\section*{Titration of a resist chain with neighbour repulsion: limits and scaling}

\subsection*{1. Model and dimensionless groups}

In an alternating maleic-acid copolymer each maleic unit carries two carboxyl groups, and a comonomer separates successive units. Model the groups as a row of $N$ sites. Sections 1--5 use one repulsion for every neighbouring pair; Section 6 distinguishes pairs within a maleic unit from pairs across a comonomer.

Premises and conventions:
\begin{itemize}
\item Site $i$ is ionised ($n_i=1$) or protonated ($n_i=0$). The chain is in equilibrium with a solution of fixed pH and temperature $T$.
\item Each pair of adjacent ionised sites costs a free energy $E\ge 0$, independent of pH. Other pairs do not interact.
\item $K_a$ is the acid constant of a group whose neighbours are protonated. Activity coefficients are constant, and $[\mathrm{H^+}][\mathrm{OH^-}]=K_w$.
\item $\alpha$ is the mean ionised fraction, and $k$ is Boltzmann's constant.
\end{itemize}

The inputs are two concentrations, $K_a$ and $[\mathrm{H^+}]$, two energies, $E$ and $kT$, and the number $N$. Hence $\alpha=f(z,\varepsilon,N)$ with
\begin{equation}
z=\frac{K_a}{[\mathrm{H^+}]}=10^{\,\mathrm{pH}-\mathrm{p}K_a},\qquad
\varepsilon=\frac{E}{kT},\qquad u=e^{-\varepsilon}.
\end{equation}
Since $z=K_a[\mathrm{OH^-}]/K_w$, we have $d\ln z=d\ln[\mathrm{OH^-}]=\ln 10\;d\,\mathrm{pH}$.

\subsection*{2. Long-chain curve}

A configuration has weight $z^{\sum n_i}u^{\sum n_in_{i+1}}$. Split each site factor between its two bonds. The transfer matrix is
\begin{equation}
\mathsf T=\begin{pmatrix}1&\sqrt z\\ \sqrt z&zu\end{pmatrix},\qquad
\lambda^2-(1+zu)\lambda-z(1-u)=0 .
\end{equation}
For $N\to\infty$ the larger root $\lambda$ gives the free energy per site, so $\alpha=d\ln\lambda/d\ln z$. Write $D=\sqrt{(1-zu)^2+4z}$, so that $\lambda=(1+zu+D)/2$. Differentiating the quadratic and using it once more gives $\alpha=(\lambda-1)/D$, that is
\begin{equation}
\alpha=\frac12+\frac{zu-1}{2\sqrt{(1-zu)^2+4z}} .\label{curve}
\end{equation}
Half ionisation requires $zu=1$:
\begin{equation}
\mathrm{pH}_{1/2}=\mathrm{p}K_a+\frac{E}{kT\ln10}.
\end{equation}
With $x=\ln(zu)=\ln10\,(\mathrm{pH}-\mathrm{pH}_{1/2})$, \eqref{curve} becomes
\begin{equation}
\alpha=\frac12+\frac{\sinh(x/2)}{2\sqrt{\sinh^2(x/2)+e^{\varepsilon}}} .\label{sym}
\end{equation}
The curve is odd about its midpoint. Its slope there is
\begin{equation}
\left.\frac{d\alpha}{d\ln[\mathrm{OH^-}]}\right|_{1/2}=\frac{\sqrt u}{4}=\frac14e^{-E/2kT}.\label{slope}
\end{equation}
Thus the midpoint shift is linear in $E$, while the slope is exponential in $E$ and halves for each increase of $2kT\ln2$.

\subsection*{3. Regimes of $z$}

\textbf{Acid side, $z\to0$ at fixed $\varepsilon$.} Expanding \eqref{curve},
\begin{equation}
\alpha=z-(3-2u)z^2+O(z^3).\label{smallz}
\end{equation}
The leading term is independent of $E$. The two terms are equal in size at $z=1/(3-2u)$, which marks the crossover.

\textbf{Alkaline side, $z\to\infty$.} The oddness of \eqref{sym} maps $zu\to1/(zu)$. With $z'=1/(zu^2)$,
\begin{equation}
1-\alpha=z'-(3-2u)z'^2+O(z'^3).
\end{equation}
The last protons leave sites with two ionised neighbours. Their effective acid exponent is $\mathrm{p}K_a+2E/(kT\ln10)$. The crossover lies at $z=(3-2u)/u^2$.

\subsection*{4. Regimes of $\varepsilon$}

\textbf{Weak repulsion, $\varepsilon\to0$ at fixed $z$.} Put $\alpha_0=z/(1+z)$. At $u=1$ the quadratic gives $\partial\lambda/\partial u=z^2/(1+z)$, so $\ln\lambda=\ln(1+z)-\varepsilon\alpha_0^2+O(\varepsilon^2)$ and
\begin{equation}
\alpha=\alpha_0-2\varepsilon\,\alpha_0^2(1-\alpha_0)+O(\varepsilon^2).
\end{equation}
The midpoint slope is $\tfrac14(1-\varepsilon/2+\varepsilon^2/8-\dots)$.

\textbf{Strong repulsion, $u\to0$ at fixed $z$.} Adjacent ionised pairs drop out at leading order:
\begin{equation}
\alpha=\frac12\left(1-\frac1{\sqrt{1+4z}}\right)+\frac{2uz^2}{(1+4z)^{3/2}}+O(u^2).
\end{equation}
The first term tends to $1/2$ for large $z$: every second site is ionised.

\textbf{Strong repulsion at fixed $x$.} Here \eqref{sym} gives the plateau
\begin{equation}
\alpha-\frac12=\frac{\sqrt u}{2}\sinh\frac x2\left[1-\frac u2\sinh^2\frac x2+O(u^2)\right].
\end{equation}

\textbf{From one step to two.} Expand \eqref{sym} about the midpoint:
\begin{equation}
\alpha=\frac12+\frac{\sqrt u}{4}\left[x+\frac{(1-3u)x^3}{24}+O(x^5)\right].
\end{equation}
For $u>1/3$ the slope has a maximum at half ionisation; for $u<1/3$ it has a minimum. The crossover is
\begin{equation}
E=kT\ln3 .
\end{equation}
Above it, setting the derivative of the slope to zero gives two maxima at $\sinh^2(x/2)=(e^\varepsilon-3)/2$.

The change from one step to two appears in the slope $d\alpha/dx$ of the long uniform chain, plotted against $x$ for $\varepsilon=0$, $\ln3$, $2$ and $4$. The single maximum at half ionisation is lower and flat-topped at $\varepsilon=\ln3$. At the two larger repulsions it is replaced by a minimum between two maxima, which lie farther apart for $\varepsilon=4$ than for $\varepsilon=2$.

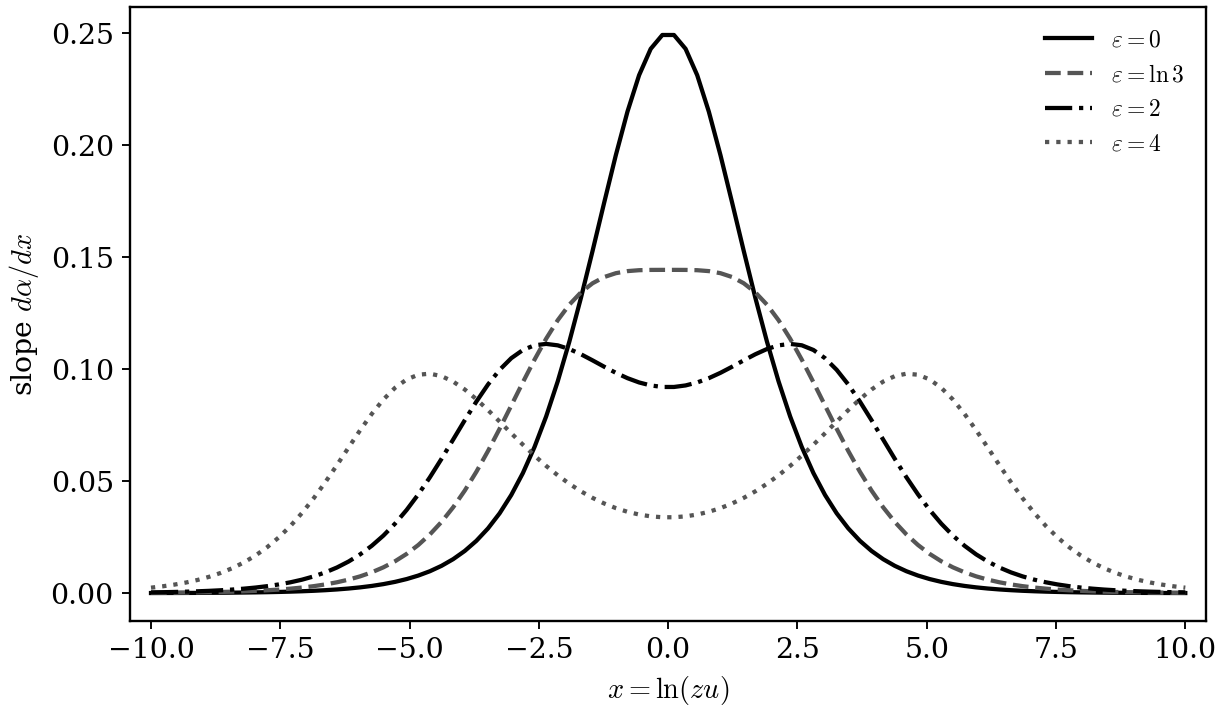

\textbf{Width.} Define the edges of the central region by equality of the two terms under the root in \eqref{sym}, $\sinh(x/2)=\pm e^{\varepsilon/2}$. There $\alpha=\tfrac12(1\pm1/\sqrt2)$. The separation of the edges is
\begin{equation}
\Delta\ln z=4\,\mathrm{arsinh}\,e^{\varepsilon/2}
=\begin{cases}4\,\mathrm{arsinh}\,1+\sqrt2\,\varepsilon+O(\varepsilon^2),&\varepsilon\to0,\\[2pt]
2\varepsilon+4\ln2+e^{-\varepsilon}+O(e^{-2\varepsilon}),&\varepsilon\to\infty.\end{cases}
\end{equation}
The two straight asymptotes meet at $\varepsilon=4(\mathrm{arsinh}\,1-\ln2)/(2-\sqrt2)$, which is 1.29. For large $\varepsilon$ the edges approach $\ln z=-2\ln2$ and $\ln z=2\varepsilon+2\ln2$.

\subsection*{5. Regimes of $N$}

\textbf{Short chains.} One site gives $\alpha=z/(1+z)$, with midpoint $\ln z=0$. Two sites have the partition sum $1+2z+uz^2$, with midpoint $\ln z=\varepsilon/2$. The long chain has midpoint $\ln z=\varepsilon$: each interior site has two neighbours, and on average one is ionised.

\textbf{Long open chains.} At $zu=1$ the eigenvalues are $1\pm u^{-1/2}$. Their ratio is $-\tanh(\varepsilon/4)$, so correlations alternate in sign and decay over
\begin{equation}
\xi=-\frac1{\ln\tanh(\varepsilon/4)}
\end{equation}
sites. For $\varepsilon\to\infty$, $\xi\to\tfrac12e^{\varepsilon/2}$.

The end vector is $(1,\sqrt z)$, and the leading normalised eigenvector is $(\cos\theta,\sin\theta)$ with $\tan2\theta=2\sqrt z/(1-zu)$. The leading part of the partition sum is $a\lambda^{N-1}$, where $a=(\cos\theta+\sqrt z\sin\theta)^2$. At $zu=1$, $\theta=\pi/4$ and $d\theta/d\ln z=\sqrt u/4$, whence $d\ln a/d\ln z=1-\sqrt u/2$. With $d\ln\lambda/d\ln z=1/2$,
\begin{equation}
\alpha_N=\frac12+\frac{1-\sqrt u}{2N}+O\!\left(e^{-N/\xi}\right)\qquad(zu=1).\label{ends}
\end{equation}
End sites lack one neighbour and ionise more readily. Dividing the excess by the slope \eqref{slope} gives the midpoint shift
\begin{equation}
\delta\,\mathrm{pH}_{1/2}=-\frac{2(e^{\varepsilon/2}-1)}{N\ln10}+O(N^{-2}).\label{shift}
\end{equation}
The long-chain regime at fixed $\varepsilon$ therefore requires $N\gg\xi$ and $N\gg2(e^{\varepsilon/2}-1)$.

\subsection*{6. Maleic-acid row: two alternating repulsions}

Let $E_1$ act within a maleic unit and $E_2$ across a comonomer, with the same $K_a$ for all sites. Define
\begin{equation}
\varepsilon_j=\frac{E_j}{kT},\qquad
\bar\varepsilon=\frac{\varepsilon_1+\varepsilon_2}{2},\qquad
\delta=\varepsilon_1-\varepsilon_2,\qquad x=\ln z-\bar\varepsilon .
\end{equation}
The two-site cell has matrix $\mathsf T_1\mathsf T_2$, with trace $1+2z+z^2e^{-2\bar\varepsilon}$ and determinant $z^2(1-e^{-\varepsilon_1})(1-e^{-\varepsilon_2})$. Write its larger eigenvalue as $e^x\mu$. Then
\begin{equation}
\mu+\frac d\mu=2\cosh x+2e^{\bar\varepsilon},\qquad
d=(e^{\varepsilon_1}-1)(e^{\varepsilon_2}-1).
\end{equation}
A cell holds two sites, so $\alpha=\tfrac12(1+d\ln\mu/dx)$:
\begin{equation}
\alpha=\frac12+\frac{\sinh x}{2\sqrt{(\cosh x+e^{\bar\varepsilon})^2-d}} .\label{alt}
\end{equation}
Half ionisation stays at $\ln z=\bar\varepsilon$, set by the mean repulsion. At $x=0$ the root equals $e^{\varepsilon_1/2}+e^{\varepsilon_2/2}$, so
\begin{equation}
\left.\frac{d\alpha}{d\ln[\mathrm{OH^-}]}\right|_{1/2}
=\frac{1}{2(e^{\varepsilon_1/2}+e^{\varepsilon_2/2})}
=\frac{e^{-\bar\varepsilon/2}}{4\cosh(\delta/4)} .\label{altslope}
\end{equation}
For $\delta=0$ this is \eqref{slope}. At fixed mean repulsion, alternation lowers the slope.
\begin{itemize}
\item Small $|\delta|$: the reduction factor is $1-\delta^2/32+O(\delta^4)$.
\item Large $|\delta|$: the factor is $2e^{-|\delta|/4}(1-e^{-|\delta|/2}+\dots)$. The slope tends to $\tfrac12e^{-\varepsilon_{\max}/2}$, where $\varepsilon_{\max}$ is the larger of the two repulsions. Because $\varepsilon_j\ge0$ implies $|\delta|\le2\bar\varepsilon$, this limit needs large $\bar\varepsilon$.
\item Crossover: the leading forms $1$ and $2e^{-|\delta|/4}$ meet at $|\delta|=4\ln2$.
\end{itemize}
The cubic term of \eqref{alt} shows that the midpoint slope is a minimum when
\begin{equation}
e^{\varepsilon_1}+e^{\varepsilon_2}>3+e^{\bar\varepsilon}.\label{two}
\end{equation}
Equal repulsions return $\varepsilon>\ln3$. Isolated pairs, $\varepsilon_2=0$, require $\varepsilon_1>2\ln2$.

\subsection*{7. Numbers for a model maleic-acid resist}

Take $T=$ 298 K and assumed parameters $\mathrm{p}K_a=$ 4, $E_1=$ 100 meV, $E_2=$ 30 meV and $N=$ 200 carboxyl groups. The results belong to this model.

The scaled repulsions are $\varepsilon_1=$ 3.89 and $\varepsilon_2=$ 1.17, with mean $\bar\varepsilon=$ 2.53. Half ionisation lies at pH 5.10. The slope \eqref{altslope} is 0.0568 per unit of $\ln[\mathrm{OH^-}]$, or 0.131 per pH unit. A uniform row with the same mean repulsion has 0.0705 per unit of $\ln[\mathrm{OH^-}]$; alternation multiplies it by 0.806. Condition \eqref{two} holds, so the slope has a minimum at half ionisation.

\begin{center}
\begin{tabular}{ccc}
pH & $\alpha$, uniform row at mean repulsion & $\alpha$, alternating row\\ \hline
3 & 0.0784 & 0.0794\\
4 & 0.291 & 0.303\\
5 & 0.484 & 0.487\\
6 & 0.664 & 0.650\\
7 & 0.889 & 0.887\\
8 & 0.985 & 0.985
\end{tabular}
\end{center}

For the uniform comparison row:
\begin{itemize}
\item The one-step to two-step crossover is at $E=$ 28.2 meV.
\item The edges of the central region are at pH 3.38 and pH 6.82.
\item The correlation length is 1.72 sites.
\item By \eqref{shift}, open ends move half ionisation by −0.0111 pH units.
\end{itemize}

In a developer held at pH 13, the leading alkaline form of \eqref{alt} is $1-\alpha=e^{2\bar\varepsilon}/z$. It gives a protonated fraction of 1.58 × 10⁻⁷ at equilibrium. This fraction depends on the repulsions through their sum; the midpoint slope also depends on their difference.